# Mean field and the rounding of the BCS transition in a small grain

## Model and conventions

A metal grain of volume $V$ has orbital levels, each holding two spin states, with uniform spacing $d=1/(\nu V)$. Here $\nu$ is the density of states per spin and per volume. Pairing acts among an even number $M$ of levels $\xi_j=\pm d/2,\pm 3d/2,\dots$, which are measured from the chemical potential and fill a window of half-width $W=Md/2$. The coupling is $g=\lambda d$ with $\lambda>0$, so that $gM=2\lambda W$. Growing volume means $M\to\infty$ at fixed $\nu$, $W$ and $\lambda$.

For each level define the pseudospin

$$s_j^-=c_{j\downarrow}c_{j\uparrow},\qquad s_j^+=(s_j^-)^\dagger,\qquad s_j^z=\tfrac12(n_{j\uparrow}+n_{j\downarrow}-1),$$

with $s_j^\pm=s_j^x\pm is_j^y$. It acts as a spin 1/2 on the empty and doubly occupied states and vanishes on the two singly occupied states. The sums $S_a=\sum_j s_j^a$ obey $[S_x,S_y]=iS_z$ and its cyclic permutations. Their projection on any axis has eigenvalues between $-M/2$ and $M/2$. Bold symbols are two-component vectors, such as $\mathbf S=(S_x,S_y)$.

The reduced BCS Hamiltonian is

$$H=H_0-g\,(S_x^2+S_y^2),\qquad H_0=\sum_j 2\xi_j s_j^z. \tag{1}$$

Since $S^+S^-=S_x^2+S_y^2+S_z$, this ordering differs from the interaction $-gS^+S^-$ by a constant and a shift of the chemical potential by $g/2$.

We use the grand canonical ensemble, with Boltzmann's constant $k$ and $\beta=1/kT$. Particle-hole symmetry keeps the mean electron number in the window at $M$ for every $T$, so heat capacities refer to fixed mean number. For a Hermitian operator $K$ write $\Omega[K]=-kT\ln\mathrm{Tr}\,e^{-\beta K}$, and let $\Omega=\Omega[H]$. The Bogoliubov inequality for Hermitian operators on a finite-dimensional space reads

$$\Omega[K']\le\Omega[K]+\langle K'-K\rangle_K, \tag{2}$$

where the average is the thermal one for $K$. It implies that adding a positive operator cannot lower the potential, and that adding any Hermitian operator changes the potential by at most the norm of that operator.

## Problem 1. The mean-field potential

For a real vector $\boldsymbol\Delta$ of length $\Delta$, define $H_\Delta=H+g\,|\mathbf S-\boldsymbol\Delta/g|^2$. Find $\Omega_{\rm MF}(\Delta)=\Omega[H_\Delta]$, compare it with $\Omega$, and find its stationary points.

**Solution.** The terms quadratic in $\mathbf S$ cancel:

$$H_\Delta=\frac{\Delta^2}{g}+\sum_j\left(2\xi_js_j^z-2\Delta_xs_j^x-2\Delta_ys_j^y\right).$$

The levels are now independent. Each has two pair states with energies $\pm E_j$, where $E_j=\sqrt{\xi_j^2+\Delta^2}$, and two singly occupied states with energy zero. Its trace is $2+2\cosh\beta E_j=4\cosh^2(\beta E_j/2)$, and therefore

$$\Omega_{\rm MF}(\Delta)=\frac{\Delta^2}{g}-2kT\sum_j\ln\left(2\cosh\frac{\beta E_j}{2}\right). \tag{3}$$

Because $H_\Delta-H$ is a sum of squares of Hermitian operators, $\Omega\le\Omega_{\rm MF}(\Delta)$ for every $\Delta$. The stationary points are $\Delta=0$ and the solutions of the gap equation

$$\frac1g=\sum_j\frac{\tanh(\beta E_j/2)}{2E_j}. \tag{4}$$

Each term of the sum is at most $1/(2\Delta)$, so a solution has $\Delta\le gM/2=\lambda W$.

## Problem 2. A bound on fluctuations

Add a source term $-hA$ to a Hamiltonian $K$, with $A$ Hermitian, and let $\chi=-\partial^2\Omega[K-hA]/\partial h^2$ at $h=0$. Show that the thermal variance of $A$ obeys

$$\mathrm{Var}\,A\le kT\chi+\frac{\beta}{12}\,\langle[A,[K,A]]\rangle. \tag{5}$$

**Solution.** Subtract the mean from $A$, which changes none of the three terms. Let $K$ have eigenvalues $K_m$ with thermal probabilities $p_m$, and define

$$y_{mn}=\frac{\beta(K_n-K_m)}{2},\qquad q_{mn}=|A_{mn}|^2\,\frac{p_m-p_n}{2y_{mn}}\ge0,$$

taking the limit when $y_{mn}=0$. Second-order perturbation theory gives $kT\chi=\sum q_{mn}$. The identity $p_m+p_n=(p_m-p_n)\coth y_{mn}$ and the expansion $[A,[K,A]]=2AKA-A^2K-KA^2$ give

$$\mathrm{Var}\,A=\sum_{m,n}q_{mn}\,y_{mn}\coth y_{mn},\qquad \beta\langle[A,[K,A]]\rangle=4\sum_{m,n}q_{mn}\,y_{mn}^2.$$

The partial-fraction expansion

$$y\coth y=1+\sum_{l\ge1}\frac{2y^2}{y^2+l^2\pi^2}\le1+\frac{y^2}{3}$$

then proves (5) term by term.

## Problem 3. Mean field becomes exact as the volume grows

Show that $\Omega/M$ and $\min_\Delta\Omega_{\rm MF}/M$ have the same limit at any fixed $T>0$. Use the Hamiltonian $H_h=H-\mathbf h\cdot\mathbf S$, with the source chosen to minimise

$$\Phi(\mathbf h)=\Omega[H_h]+\frac{|\mathbf h|^2}{4\kappa},$$

where $\kappa>0$ is a free parameter.

**Solution.** The source changes the potential by at most $|\mathbf h|M/2$, so $\Phi$ grows at large $|\mathbf h|$ and has a minimum. From here on $\mathbf h$ is the minimiser and averages refer to $H_h$. Three facts follow.

- The gradient of $\Phi$ vanishes, so $\mathbf h=2\kappa\langle\mathbf S\rangle$ and $|\mathbf h|\le\kappa M$.
- The second derivatives of $\Phi$ are non-negative, so the susceptibilities of $S_x$ and $S_y$ are each at most $1/(2\kappa)$.
- The minimum does not exceed $\Phi(0)$, so $\Omega[H_h]\le\Omega$.

Choose $\boldsymbol\Delta=g\langle\mathbf S\rangle$. The operator $H_\Delta-\mathbf h\cdot\mathbf S$ then exceeds $H_h$ by $g|\mathbf S-\langle\mathbf S\rangle|^2$. Apply (2) to this pair, and then remove the source from $H_\Delta$ at a cost of at most $\kappa M^2/2$:

$$\Omega_{\rm MF}(\Delta)\le\Omega+\frac{\kappa M^2}{2}+g\,(\mathrm{Var}\,S_x+\mathrm{Var}\,S_y).$$

To use (5) we need the double commutators. The spin algebra gives

$$\sum_{a=x,y}[S_a,[H_h,S_a]]=-2H_0+\mathbf h\cdot\mathbf S+2g\,(S_x^2+S_y^2-2S_z^2).$$

The norm of $H_0$ is $\sum_j|\xi_j|=MW/2$. The averages of the three terms on the right are therefore at most $MW$, $\kappa M^2/2$ and $gM^2=2\lambda WM$. Hence

$$\Omega_{\rm MF}(\Delta)-\Omega\le\frac{\kappa M^2}{2}+\frac{gkT}{\kappa}+\frac{g}{12kT}\left[(1+2\lambda)MW+\frac{\kappa M^2}{2}\right].$$

Take $\kappa=\sqrt{2gkT}/M$, which makes the first two terms equal. Together with Problem 1 this gives

$$0\le\min_\Delta\Omega_{\rm MF}-\Omega\le2\sqrt{\lambda WkT\,M}+\frac{\lambda W}{6kT}\left[(1+2\lambda)W+\sqrt{\frac{gkT}{2}}\right]. \tag{6}$$

After division by $M$ the right side vanishes as $M^{-1/2}$. The sum in (3) is a Riemann sum that converges uniformly on $\Delta\le\lambda W$, the range that contains the minimum. With $E=\sqrt{\xi^2+\Delta^2}$,

$$\lim_{M\to\infty}\frac{\Omega}{M}=\min_\Delta\left[\frac{\Delta^2}{2\lambda W}-\frac{2kT}{W}\int_0^W\ln\left(2\cosh\frac{\beta E}{2}\right)d\xi\right]. \tag{7}$$

The mean-field potential per level, and hence per volume, is thus exact for the Hamiltonian (1) in the limit of infinite volume.

## Problem 4. Expansion near the transition and the heat-capacity jump

Assume from now on that $d\ll kT\ll W$. Expand $\Omega_{\rm MF}$ in $\Delta^2$ about the normal-state value $\Omega_{\rm n}=\Omega_{\rm MF}(0)$. Find $T_c$ and the mean-field jump $\Delta C$ of the heat capacity.

**Solution.** With the energies $\omega_n=(2n+1)\pi kT$, the product formula $\cosh(\beta E/2)=\prod_{n\ge0}(1+E^2/\omega_n^2)$ turns (3) into

$$\Omega_{\rm MF}-\Omega_{\rm n}=\frac{\Delta^2}{g}-2kT\sum_j\sum_{n\ge0}\ln\left(1+\frac{\Delta^2}{\omega_n^2+\xi_j^2}\right).$$

This is a convex function of $\Delta^2$, and its power series converges for $\Delta<\pi kT$.

For an unbounded ladder of levels, $\sum_j(\omega^2+\xi_j^2)^{-1}=(\pi/\omega d)\tanh(\pi\omega/d)$. Replacing the sum by $d^{-1}\int d\xi$ replaces the hyperbolic tangent by one, a change of less than $2e^{-2\pi^2kT/d}$ for $\omega\ge\pi kT$. We make this replacement on the premise $d\ll kT$.

By (3), the coefficient of $\Delta^2$ is

$$\frac1d\left[\frac1\lambda-\int_0^W\frac{\tanh(\beta\xi/2)}{\xi}\,d\xi\right].$$

For $W\gg kT$ the integral is $\ln(2e^\gamma W/\pi kT)$, where $\gamma$ is Euler's constant. The coefficient is therefore $d^{-1}\ln(T/T_c)$, with

$$kT_c=\frac{2e^\gamma}{\pi}\,We^{-1/\lambda}. \tag{8}$$

In the higher orders we extend the integrals over the whole real line, where

$$\int\frac{d\xi}{(\omega^2+\xi^2)^2}=\frac{\pi}{2\omega^3},\qquad\int\frac{d\xi}{(\omega^2+\xi^2)^3}=\frac{3\pi}{8\omega^5}.$$

The remaining sums are $\sum_n(2n+1)^{-3}=7\zeta(3)/8$ and $\sum_n(2n+1)^{-5}=31\zeta(5)/32$. They give

$$\Omega_{\rm MF}-\Omega_{\rm n}=\frac1d\left[\Delta^2\ln\frac{T}{T_c}+\frac{b\,\Delta^4}{(kT)^2}-\frac{c\,\Delta^6}{(kT)^4}+\dots\right], \tag{9}$$

$$b=\frac{7\zeta(3)}{16\pi^2},\qquad c=\frac{31\zeta(5)}{128\pi^4}.$$

Let $\epsilon=T/T_c-1$. By convexity the minimum lies at $\Delta=0$ for $\epsilon\ge0$. For $\epsilon<0$, to leading order in $\epsilon$,

$$\Delta^2=-\frac{\epsilon\,(kT_c)^2}{2b},\qquad\min_\Delta\Omega_{\rm MF}-\Omega_{\rm n}=-\frac{\epsilon^2(kT_c)^2}{4bd}. \tag{10}$$

The heat capacity $C=-T\,\partial^2\Omega/\partial T^2$ is thus higher just below $T_c$ than just above it by

$$\Delta C=\frac{k^2T_c}{2bd}=\frac{8\pi^2}{7\zeta(3)}\,\frac{k^2T_c}{d}. \tag{11}$$

The normal state has the Sommerfeld heat capacity $C_{\rm n}=2\pi^2k^2T/(3d)$, so at $T_c$ the ratio $\Delta C/C_{\rm n}=12/(7\zeta(3))$ equals 1.43.

## Problem 5. The static-path integral

For $|\epsilon|$ of order $\sqrt{d/kT_c}$, the condensation energy in (10) is of order $kT_c$, while the right side of (6) grows as $\sqrt M$. The bound therefore leaves this temperature range open. Write the partition function as an integral over a pairing field, take the static-path approximation as a further premise, and evaluate the integral in this range.

**Solution.** Split $e^{-\beta H}$ by the Trotter formula into slices of length $\tau$. In each slice use, for $a=x,y$, the Gaussian identity

$$e^{\tau gS_a^2}=\sqrt{\frac{\tau}{\pi g}}\int_{-\infty}^{\infty}d\Delta_a\,e^{-\tau\Delta_a^2/g+2\tau\Delta_aS_a}.$$

The partition function becomes an integral over paths of $\boldsymbol\Delta$ in imaginary time, with each slice governed by $H_\Delta$. The static-path approximation replaces the path by its time average in the term that couples to $\mathbf S$. The normalised Gaussian weights of the other Fourier components then integrate to one, which leaves

$$Z_{\rm s}=\frac{\beta}{\pi g}\int d^2\Delta\;e^{-\beta\Omega_{\rm MF}}=\frac{\beta}{g}\int_0^\infty d(\Delta^2)\,e^{-\beta\Omega_{\rm MF}}. \tag{12}$$

The exponent is proportional to $M$ at large volume. By Laplace's method, $-kT\ln Z_{\rm s}/M$ tends to the saddle-point value, which is the limit (7).

For a finite grain, introduce a width $w$, a scaled temperature $x$ and a scaled squared gap $u$:

$$w=2\sqrt{\frac{bd}{kT_c}},\qquad x=\frac{\epsilon}{w},\qquad\Delta^2=\frac{w\,(kT_c)^2}{2b}\,u.$$

Substitution in (9) gives

$$\beta(\Omega_{\rm MF}-\Omega_{\rm n})=2xu+u^2+O(w)$$

at fixed $x$ and $u$. The terms of order $w$ come from $T/T_c=1+wx$ and from the sixth-order term, which becomes $-cwu^3/(2b^2)$.

We work to leading order in $w$ at fixed $x$. Convexity in $u$ bounds the integrand by a decaying exponential as $w\to0$, so the limit may be taken under the integral. Completing the square gives

$$\int_0^\infty e^{-2xu-u^2}\,du=\frac{\sqrt\pi}{2}\,e^{x^2}\,\mathrm{erfc}\,x,$$

where $\mathrm{erfc}\,x=(2/\sqrt\pi)\int_x^\infty e^{-t^2}dt$. To the same order the measure $(\beta/g)\,d(\Delta^2)$ equals $2\,du/(\lambda w)$. With $Z_{\rm n}=e^{-\beta\Omega_{\rm n}}$, the result is

$$\boxed{\frac{Z_{\rm s}}{Z_{\rm n}}=\frac{\sqrt\pi}{\lambda w}\,e^{x^2}\,\mathrm{erfc}\,x,\qquad x=\left(\frac{T}{T_c}-1\right)\sqrt{\frac{4\pi^2kT_c}{7\zeta(3)\,d}}} \tag{13}$$

This function is positive and analytic for all real $x$, so its logarithm has no singularity at $T_c$.

## Problem 6. The rounded jump

Derive the heat capacity from (13). Find its value at $T_c$, its two limits and the width of the step.

**Solution.** Let $L(x)=\ln(e^{x^2}\mathrm{erfc}\,x)$. In $C=k\,\partial_T(T^2\partial_T\ln Z_{\rm s})$, each temperature derivative acting on $L$ brings a factor $1/(wT_c)$. To leading order in $w$ this gives $C-C_{\rm n}=kL''/w^2$. By (11) and the definition of $w$, $\Delta C=2k/w^2$.

Define

$$r(x)=\frac{e^{-x^2}}{\sqrt\pi\,\mathrm{erfc}\,x}.$$

Then $L'=2(x-r)$ and $r'=2r(r-x)$, so that

$$\frac{C-C_{\rm n}}{\Delta C}=f(x)=1-2r\,(r-x). \tag{14}$$

Derivatives of $L$ are also cumulants of $-2u$ under the weight $e^{-2xu-u^2}$ on $u\ge0$. In particular, $r-x=\langle u\rangle>0$ and $f=2\,\mathrm{Var}\,u>0$. Hence $0<f<1$: to leading order in $w$, the excess heat capacity is positive and stays below the mean-field jump.

- **Below the transition**, for $x\to-\infty$, $r$ vanishes and $f\to1$. The full jump (11) is recovered for $w\ll-\epsilon\ll1$.
- **At $T_c$**, $r=1/\sqrt\pi$ and $f=1-2/\pi$, which is the fraction of the jump to leading order in $w$.
- **Above the transition**, for $x\to\infty$, the weight tends to $e^{-2xu}$, with variance $1/(4x^2)$. Then $f\simeq1/(2x^2)$, and $C-C_{\rm n}\simeq k/\epsilon^2$ for $w\ll\epsilon\ll1$.

| $x$ | $-2$ | $-1$ | $0$ | $1$ | $2$ |
|---|---|---|---|---|---|
| $f(x)$ | 0.979 | 0.749 | 0.363 | 0.157 | 0.076 |

Temperature enters (14) through $x$ alone. We define the rounding width $\delta T$ as the temperature interval over which $x$ changes by one:

$$\boxed{\frac{\delta T}{T_c}=w=\sqrt{\frac{2k}{\Delta C}}=\sqrt{\frac{7\zeta(3)}{4\pi^2}}\sqrt{\frac{d}{kT_c}}=0.46\,\sqrt{\frac{d}{kT_c}}} \tag{15}$$

Numerical solution of (14) gives $f=9/10$ at $x=$ −1.47, $f=1/2$ at $x=$ −0.389 and $f=1/10$ at $x=$ 1.60. The fall of $f$ from nine tenths to one tenth thus spans 3.07 times $\delta T$. Since $d=1/(\nu V)$, the width shrinks as $V^{-1/2}$, and the sharp jump of Problem 4 returns at infinite volume.

## Problem 7. Gallium nanoparticles in an opal matrix

Model the opal as a face-centred cubic packing of touching insulating spheres with an assumed diameter $D_{\rm s}$ of 150 nm. Each void holds one spherical Ga grain, the largest that fits. Represent the gallium by a model metal with three assumed parameters, taken to be independent of grain size:

- a transition temperature $T_c$ of 6 K;
- a density of states per spin $\nu$ of 10 eV⁻¹ nm⁻³;
- a pairing half-width $W$ of 20 meV.

Each grain obeys (1) in the grand canonical ensemble, and the grains are uncoupled. The results below belong to this model. To leading order in $w$, find the rounding width of each kind of grain and the shape of the step for the whole sample.

**Solution.** The cubic cell has edge $a=\sqrt2\,D_{\rm s}$ and contains four octahedral and eight tetrahedral voids. Their centres lie at distances $a/2$ and $\sqrt3\,a/4$, respectively, from the nearest sphere centres. The grain diameters are therefore

$$D_{\rm o}=(\sqrt2-1)\,D_{\rm s},\qquad D_{\rm t}=\left(\sqrt{3/2}-1\right)D_{\rm s}.$$

The shortest distance between void centres is $\sqrt3\,a/4$. It exceeds both diameters, so the grains do not touch.

A grain of diameter $D$ has $d=6/(\pi\nu D^3)$, and (15) gives $\delta T\propto D^{-3/2}$. With $kT_c$ equal to 0.517 meV, equations (11) and (15) yield:

| Quantity | Octahedral grain | Tetrahedral grain |
|---|---|---|
| $D$ (nm) | 62.1 | 33.7 |
| $d$ (meV) | 7.96 × 10⁻⁴ | 0.00498 |
| $d/kT_c$ | 0.00154 | 0.00964 |
| $\Delta C/k$ | 6090 | 973 |
| $w=\delta T/T_c$ | 0.0181 | 0.0453 |
| $\delta T$ (K) | 0.109 | 0.272 |

The ratio $W/kT_c$ is 38.7, for which (8) gives $\lambda=$ 0.264. Both kinds of grain meet the premises $d\ll kT_c\ll W$ and $w\ll1$. 

The heat capacities of uncoupled grains add. The full jump per volume of the sample is $(4\Delta C_{\rm o}+8\Delta C_{\rm t})/a^3$, which is 46.5 J m⁻³ K⁻¹. Since $\Delta C$ is proportional to grain volume, each kind of grain enters the step with its share of the metal volume. To leading order in $w$,

$$\frac{(C-C_{\rm n})_{\rm sample}}{\Delta C_{\rm sample}}=p_{\rm o}\,f\!\left(\frac{\epsilon}{w_{\rm o}}\right)+p_{\rm t}\,f\!\left(\frac{\epsilon}{w_{\rm t}}\right),\qquad p_{\rm o}=1-p_{\rm t}=\frac{D_{\rm o}^3}{D_{\rm o}^3+2D_{\rm t}^3}. \tag{16}$$

The shares are $p_{\rm o}=$ 0.758 and $p_{\rm t}=$ 0.242. At $T_c$ both terms have $f=1-2/\pi$, so the leading-order step (16) stands at a fraction 0.363 of its full jump. Solving (16) numerically gives three further points of this curve:

| Fraction of the jump | $9/10$ | $1/2$ | $1/10$ |
|---|---|---|---|
| $T-T_c$ (K) | −0.21 | −0.049 | 0.22 |

Its half-height point lies below $T_c$. At its one-tenth point the tetrahedral grains supply a fraction 0.44 of the excess heat capacity, more than their share of the metal volume. Although every grain of the model has the same $T_c$, the leading-order step (16) falls from nine tenths to one tenth over 0.44 K, and this interval scales with the diameter of the opal spheres as $D_{\rm s}^{-3/2}$.

The temperature is varied through $T_c$ in the figure, which shows the excess heat capacity as a fraction of the full jump, from (14) for each kind of grain and from (16) for the sample, at fixed $D_{\rm s}=$ 150 nm, $T_c=$ 6 K and $\nu=$ 10 eV⁻¹ nm⁻³. The sharp mean-field jump is rounded more widely in the smaller, tetrahedral grains, and the three smooth curves cross at $T_c$ at the height $1-2/\pi$. The sample curve lies between the other two, closer to that of the octahedral grains, which hold most of the metal.

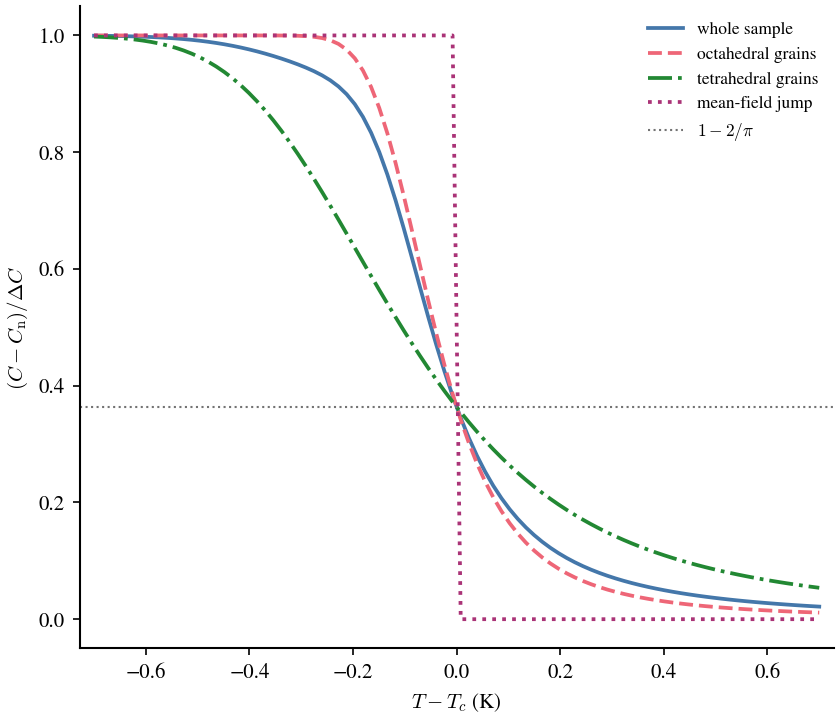

